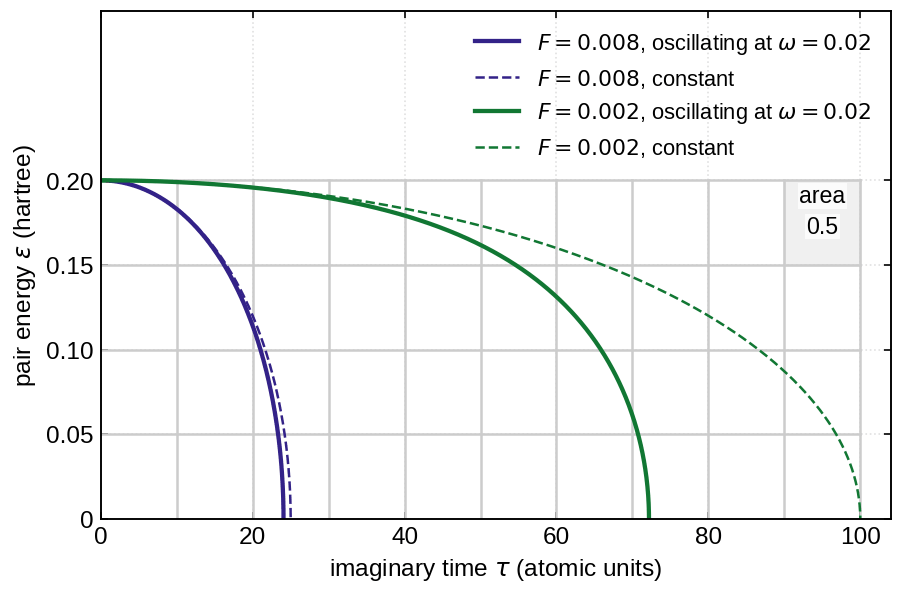

The **tunnelling exponent** $W$ measures how strongly an energy gap suppresses the creation of an electron–hole pair by an electric field. Each field maximum contributes a probability factor $e^{-W}$. The exponent is not plotted above, but it can be found by counting tiles.

The example is a model crystal with one filled and one empty band, separated by a gap $\Delta = 0.2$ hartree (about 5.4 eV). Collisions and the attraction between electron and hole are left out. In atomic units, where $\hbar = 1$, a pair with momentum $p$ costs the energy

$$\varepsilon = \Delta\sqrt{1 + \frac{p^2}{m\Delta}},$$

where $m = 0.2$ is the reduced mass of the pair. For real momenta this never falls below $\Delta$. It can reach zero only if $p^2$ is negative, which happens when the motion is continued to imaginary time, $t = i\tau$. Each curve follows $\varepsilon$ from the full gap, at a field maximum with $p = 0$, down to the point where the bands meet.

**From area to probability.** The states with and without the pair differ in energy by $\varepsilon$, so their phases drift apart, and the amplitude for a transition from the lower to the upper carries the relative phase factor $e^{i\int\varepsilon\,dt}$. With $t = i\tau$ this becomes a decay, $e^{-\int\varepsilon\,d\tau}$, whose exponent is the area under the curve. Probability is amplitude squared, so

$$W = 2 \times \text{area}.$$

A tile has area 0.5. The number of tiles under a curve is therefore $W$ itself, and every tile divides the probability factor by $e \approx 2.7$.

**Constant field.** The dashed curves are quarter ellipses, which fill a fraction $\pi/4$ of the rectangle around them. For the green one, with field strength $F = 0.002$, the rectangle is the whole block of 40 tiles, so $W = 40 \times \pi/4 \approx 31$. The factor $e^{-31}$ is about $3 \times 10^{-14}$.

**Oscillating field.** The solid green curve belongs to a field $F\cos\omega t$ with the same peak strength. Its tiles have to be counted by eye: the first two columns are almost full, and further right the cut tiles can be paired into whole ones. Subtracting the count from 31 gives the number of tiles saved, $n$, and the oscillation raises the probability factor by $e^{n}$. A careful count puts this gain in the region of a thousand. A miscount of one tile changes it by a factor of 2.7.

The gain is remarkable because the oscillating field is never stronger than the constant one at any real time. In imaginary time, however, $\cos\omega t$ turns into $\cosh\omega\tau$, which grows. The momentum runs ahead of its constant-field value, and the bands meet sooner. In terms of energy, an oscillating field can deliver photons, here of 0.02 hartree each, while a constant field cannot.

**When the oscillation matters.** The test is the size of $\omega\tau$ where a solid curve meets the horizontal axis. For the dark blue curve, with $F = 0.008$, it is $0.02 \times 24 \approx 0.5$, and $\cosh 0.5 \approx 1.1$: the field has hardly changed during the passage. The strip between the two dark blue curves is at most about 1 unit wide and 0.2 high. Its area is thus below 0.2, or 0.4 tile, and the gain stays below $e^{0.4} \approx 1.5$. The same product for the solid green curve exceeds 1, and the growth of the hyperbolic cosine can no longer be ignored.

The tile count gives the exponential factor for one field maximum, not a complete rate. For a rate, the contributions of successive maxima, which interfere, must be combined and all initial momenta included.